# Choosing a tilt angle from a level-gap plot

Suppose you want the Landau levels of a two-dimensional layer as well separated as possible, with the field along its normal, $B_\perp$, held at 10 T. Tilting by $\theta$ then requires a total field $B_\perp/\cos\theta$. The figure compares two independent-particle models with equal mass and equal Zeeman splitting at zero tilt: a hypothetical ordinary carrier, and a hole in monolayer WSe$_2$ whose moment is locked to the normal by spin-orbit coupling and crystal symmetry.

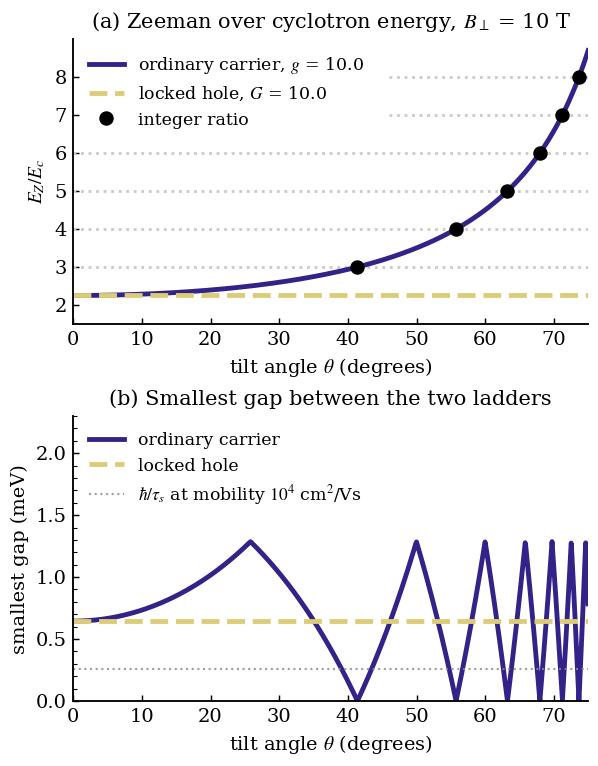

**1. Link the panels.** Each carrier has two ladders of levels, both with spacing $E_c$, offset by the Zeeman energy $E_Z$. At the black dots in (a) the ladders coincide, and the solid curve in (b) touches zero. Halfway between integers they interleave evenly, and the gap peaks at $E_c/2$.

**2. Compare the peaks.** The solid peaks are equally high, so height cannot decide. Width can. Around the first peak, the gap stays above 1.0 meV for about 11° of tilt; around the second, for only about 3°. The steepening curve in (a) is the cause.

**3. Price the field.** For the ordinary carrier, $E_Z/E_c$ grows in proportion to total field. It starts at 2.25 and reaches 2.5 at the first peak, which therefore needs $10\times2.5/2.25\approx11.1$ T. The second, at 3.5, needs about 15.6 T.

**4. Choose.** For the ordinary carrier, set the tilt to the angle under the first peak in (b). This doubles the zero-tilt gap and forgives the largest alignment error.

For the locked hole, follow the dashed line: no angle helps, so stay at zero tilt and raise $B_\perp$. Both its energies scale with $B_\perp$, so matching the solid peaks takes about 20 T.

**5. Check the broadening.** Compare your chosen gap with the dotted line. Leave a margin, because that line uses the transport scattering time, and the lifetime that broadens levels can be shorter. In real WSe$_2$, interactions can also shift the dashed line strongly, so measure the gap before fixing the field.